\section*{Margin comments on a diblock melt with two independent block lengths}

\paragraph{Conventions.}
A and B segments have the same volume $v$ and the same statistical length $a$. Chains are continuous Gaussian chains in an incompressible melt. The interaction energy is $k_BT\chi\phi_A\phi_B$ per volume $v$. Block lengths $N_A$ and $N_B$ count segments, and $\langle\cdot\rangle$ averages over chains by number. Both means are $n$, so the mean chain length is $2n$. Write
\begin{equation}
x=\frac{q^2a^2}{6},\qquad y=nx=\frac{nq^2a^2}{6}.
\end{equation}
For Fourier modes $\psi_I(\mathbf q)$ of the volume fractions in a sample of volume $V$, the ideal-chain covariance is $\langle\psi_I(\mathbf q)\psi_J(-\mathbf q)\rangle=vV\,S_{IJ}(q)$. The structure factor $S(q)$ of the interacting melt has the same normalisation.

\subsection*{Comment 1. Where the sum over the determinant comes from}

\textbf{Problem.} In the random phase approximation, find $1/S$ in terms of $S_{AA}$, $S_{BB}$, $S_{AB}$ and $\chi$. Simplify it for $S_{AA}=S_{BB}$.

\textbf{Solution.} The approximation keeps the quadratic free energy of ideal chains and adds the mean-field interaction:
\begin{equation}
\frac{F}{k_BT}=\frac{1}{vV}\sum_{\mathbf q}\left[\frac12\sum_{I,J}\psi_I(-\mathbf q)\,(S^{-1})_{IJ}\,\psi_J(\mathbf q)+\chi\,\psi_A(-\mathbf q)\psi_B(\mathbf q)\right].
\end{equation}
Here $S^{-1}$ is the inverse of the $2\times2$ matrix, not the matrix of inverse entries. Incompressibility sets $\psi_B=-\psi_A$. The bracket becomes $\frac12|\psi_A|^2/S$, with
\begin{equation}
\frac1S=(S^{-1})_{AA}+(S^{-1})_{BB}-2(S^{-1})_{AB}-2\chi .
\end{equation}
The off-diagonal entry of the inverse is $-S_{AB}/(S_{AA}S_{BB}-S_{AB}^2)$. Its minus sign turns the difference into a sum:
\begin{equation}
\frac1S=\frac{S_{AA}+S_{BB}+2S_{AB}}{S_{AA}S_{BB}-S_{AB}^2}-2\chi .
\end{equation}
For $S_{AA}=S_{BB}$ the numerator is $2(S_{AA}+S_{AB})$ and the determinant is $(S_{AA}+S_{AB})(S_{AA}-S_{AB})$. One factor cancels:
\begin{equation}
\frac1S=\frac{2}{S_{AA}-S_{AB}}-2\chi .
\label{eq:sym}
\end{equation}

\subsection*{Comment 2. What is averaged, and when}

\textbf{Problem.} Let $N_A$ and $N_B$ be independent, each with density $p(N)=e^{-N/n}/n$ for $N\ge0$. Find $S_{AA}$ and $S_{AB}$.

\textbf{Solution.} Two segments separated by $\ell$ segments along a Gaussian chain contribute $e^{-x\ell}$. For one block of length $N$, the double integral over its segments is
\begin{equation}
g(N)=2\int_0^N\!ds\int_0^s\!dt\,e^{-x(s-t)}=\frac{2}{x^2}\left(xN-1+e^{-xN}\right).
\end{equation}
For a pair in different blocks, measure $s$ and $t$ from the junction. The separation is $s+t$, so the integral factorises into $h(N_A)h(N_B)$, with
\begin{equation}
h(N)=\int_0^N e^{-xs}\,ds=\frac{1-e^{-xN}}{x}.
\end{equation}

The melt contains $V/(2nv)$ chains. The chain sums are therefore averaged first and then divided by the mean length $2n$. Dividing each chain's sum by its own length before averaging would give the chains wrong weights. Hence
\begin{equation}
S_{AA}=\frac{\langle g\rangle}{2n},\qquad S_{AB}=\frac{\langle h(N_A)h(N_B)\rangle}{2n}=\frac{\langle h\rangle^2}{2n}.
\end{equation}
The last equality uses independence. With $\langle e^{-xN}\rangle=1/(1+y)$,
\begin{equation}
\langle g\rangle=\frac{2}{x^2}\left(y-1+\frac1{1+y}\right)=\frac{2n^2}{1+y},\qquad
\langle h\rangle=\frac{n}{1+y},
\end{equation}
and therefore
\begin{equation}
S_{AA}=S_{BB}=\frac{n}{1+y},\qquad S_{AB}=\frac{n}{2(1+y)^2}.
\label{eq:S}
\end{equation}

\subsection*{Comment 3. Why the first instability is at zero wavenumber}

\textbf{Problem.} Combine the two previous results. Find the wavenumber and the value of $\chi$ at which the homogeneous melt first becomes unstable, and the form of $S(q)$ there.

\textbf{Solution.} From \eqref{eq:S},
\begin{equation}
S_{AA}-S_{AB}=\frac{n}{2}\,\frac{2(1+y)-1}{(1+y)^2}=\frac n2\,\frac{1+2y}{(1+y)^2}.
\end{equation}
Equation \eqref{eq:sym} then gives
\begin{equation}
\frac1S=\frac4n\,\frac{(1+y)^2}{1+2y}-2\chi
=\frac4n\left(1+\frac{y^2}{1+2y}\right)-2\chi .
\label{eq:main}
\end{equation}
The second form follows from $(1+y)^2=(1+2y)+y^2$ and needs no expansion in $q$. Its fraction is positive for every $y>0$, so $y=0$ is the global minimum of $1/S$. As $\chi$ rises, $1/S$ first reaches zero there:
\begin{equation}
\chi_s=\frac2n,\qquad \chi_s(2n)=4 .
\end{equation}
In a closed sample the mode at exactly $q=0$ is fixed by conservation of material. The instability therefore means the limit $q\to0$.

Since $y\propto q^2$, a $q^2$ term in $1/S$ would be a term linear in $y$. Equation \eqref{eq:main} has none, and its first $q$-dependent term is $4y^2/n$, of order $q^4$. At the threshold,
\begin{equation}
S=\frac{n(1+2y)}{4y^2}\;\longrightarrow\;\frac{9}{n\,a^4q^4}\qquad(q\to0).
\end{equation}

The value at $q=0$ has a direct meaning. There $g=N^2$ and $h=N$, so for $\chi=0$ one has $S(0)=(\langle N^2\rangle-\langle N\rangle^2)/(4n)=n/4$. Chains differ in composition, and exchanging them between distant regions changes the local composition without stretching any chain.

\subsection*{Comment 4. In what sense this is a limit}

\textbf{Problem.} Replace the exponential density by a gamma density with mean $n$ and shape $k>0$,
\begin{equation}
p_k(N)=\frac{k^k N^{k-1}}{\Gamma(k)\,n^k}\,e^{-kN/n},
\end{equation}
still independently for the two blocks. Show that $k=1$ separates an instability at $q>0$ from one at $q=0$.

\textbf{Solution.} Now $\langle e^{-xN}\rangle=\Lambda(y)=(1+y/k)^{-k}$. Equation \eqref{eq:sym} reads
\begin{equation}
\frac1S=\frac{4}{n\,d_k(y)}-2\chi,\qquad
d_k(y)=\frac{2(y-1+\Lambda)}{y^2}-\left(\frac{1-\Lambda}{y}\right)^2 ,
\end{equation}
so the first instability sits at the maximum of $d_k$. The expansion
\begin{equation}
\Lambda=1-y+\frac{k+1}{2k}y^2-\frac{(k+1)(k+2)}{6k^2}y^3+\dots
\end{equation}
must be carried to third order, because the first term of $d_k$ divides by $y^2$. It gives
\begin{equation}
d_k(y)=\frac1k+\frac{2(k^2-1)}{3k^2}\,y+O(y^2).
\label{eq:dk}
\end{equation}

For $k>1$ the slope at $y=0$ is positive. Since $\Lambda\le1$, also $d_k\le2/y$, which vanishes at large $y$. The maximum therefore lies at a finite $y^*>0$, and a finite period is selected.

For $k$ near 1 the position of the maximum needs one more argument. At $k=1$, $d_1=(1+2y)/(1+y)^2=1-y^2/(1+y)^2$ has its maximum at $y=0$ alone. As $k\to1$, $d_k$ converges to $d_1$ uniformly on any bounded interval, and the bound $2/y$ excludes a maximum at large $y$. The maximum must therefore move to $y=0$. Near that point the coefficient of $y^2$ tends to $-1$ and the slope in \eqref{eq:dk} tends to $4(k-1)/3$. Thus
\begin{equation}
y^*\simeq\frac{2(k-1)}{3}\quad(k\to1^+),\qquad y^*=0\quad(k\le1,\ k\text{ close to }1).
\end{equation}
The selected wavenumber vanishes as $(k-1)^{1/2}$. This is the Lifshitz limit: the $q^2$ coefficient of $1/S$ changes sign while the $q^4$ coefficient stays positive. In terms of block dispersity, $\langle N^2\rangle/\langle N\rangle^2=1+1/k$, which equals 2 at the limit.

\subsection*{Comment 5. What the word ``independent'' does}

\textbf{Problem.} Keep the exponential density for each block, but let both blocks of a chain have the same length, $N_A=N_B=N$. Find the first instability.

\textbf{Solution.} $\langle g\rangle$ is unchanged, because it involves one block. The cross term is now the mean of a square, not the square of a mean:
\begin{equation}
\langle h^2\rangle=\frac1{x^2}\left(1-\frac{2}{1+y}+\frac1{1+2y}\right)=\frac{2n^2}{(1+y)(1+2y)} .
\end{equation}
The difference of the two averages is
\begin{equation}
\langle g\rangle-\langle h^2\rangle=\frac{4n^2y}{(1+y)(1+2y)},
\end{equation}
and, since $1/S=4n/(\langle g\rangle-\langle h^2\rangle)-2\chi$,
\begin{equation}
\frac1S=\frac1n\left(\frac1y+3+2y\right)-2\chi .
\end{equation}
The bracket diverges at $q\to0$, because every chain has the same composition. Its minimum follows from $-1/y^2+2=0$:
\begin{equation}
y_m=\frac1{\sqrt2},\qquad \chi_m(2n)=3+2\sqrt2 .
\end{equation}
The single-block distribution is the same as in Comment 3, yet a finite period is selected. The instability at $q=0$ thus depends on the joint distribution of the two lengths.

\subsection*{Comment 6. A polystyrene-\textit{b}-polylactide model}

\textbf{Problem.} A model patterning film material has polystyrene as block A and polylactide as block B, with independent exponential lengths of mean $n=50$. Treat it as a bulk melt, with assumed values $a=0.7$ nm and $\chi=0.03$. Find the threshold, $S(0)$, and the wavenumber $q_h$ at which $S$ is half of $S(0)$. Compare with chains of matched block lengths.

\textbf{Solution.} The threshold is
\begin{equation}
\chi_s=\frac2n=0.0400,
\end{equation}
so the assumed $\chi$ lies in the stable range. Let $\tau=1-\chi/\chi_s=0.250$. Equation \eqref{eq:main} becomes
\begin{equation}
\frac1S=\frac4n\left(\tau+\frac{y^2}{1+2y}\right),\qquad S(0)=\frac{n}{4\tau}=50.
\end{equation}
Half height requires $y^2/(1+2y)=\tau$. The positive root is
\begin{equation}
y_h=\tau+\sqrt{\tau+\tau^2}=0.809,\qquad
q_h=\sqrt{\frac{6y_h}{na^2}}=0.445\ \mathrm{nm}^{-1}.
\end{equation}
As $\tau\to0$, $y_h/\sqrt\tau\to1$, so the peak narrows as $q_h\propto\tau^{1/4}$. A positive term linear in $y$ would instead give $q_h\propto\tau^{1/2}$. The exponent $1/4$ is the trace of the missing $q^2$ term.

For matched lengths with the same $n$ and $a$, Comment 5 gives
\begin{equation}
\chi_m=\frac{3+2\sqrt2}{2n}=0.0583,\qquad
\frac{2\pi}{q_m}=2\pi a\sqrt{\frac{\sqrt2\,n}{6}}=15.1\ \mathrm{nm}.
\end{equation}
For $\chi_s<\chi<\chi_m$ the melt with independent lengths is unstable at $q\to0$, while the matched melt is still stable against every small composition wave. At its own threshold the matched melt selects the period just given. The melt with independent lengths selects no finite period at its threshold, $\chi_s(2n)=4$.

The curve for matched lengths starts from zero at $q=0$, just where the curve for independent lengths has its maximum. Both show $S(q)$ in the homogeneous melt for exponential block lengths with $n=50$, $a=0.7$ nm and $\chi=0.03$. The matched melt has its peak at the finite wavenumber $q_m=0.416\ \mathrm{nm}^{-1}$.

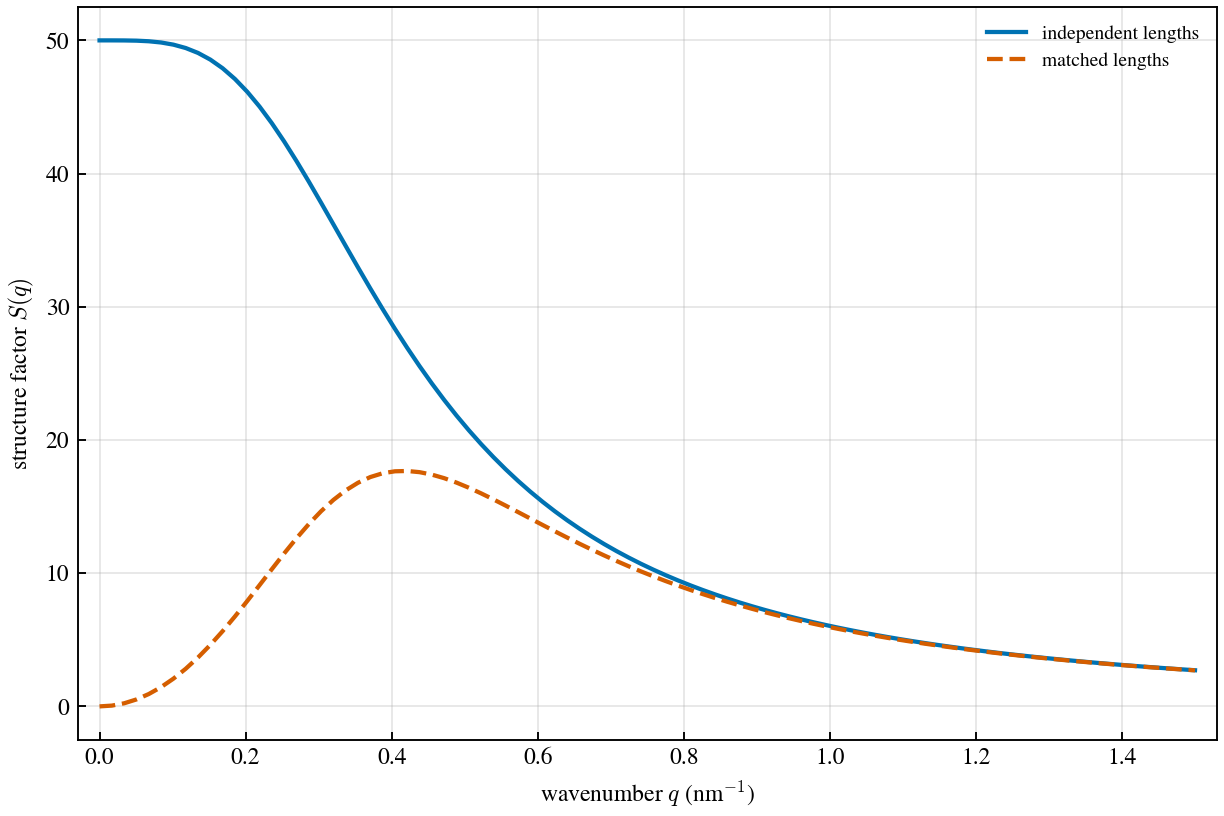

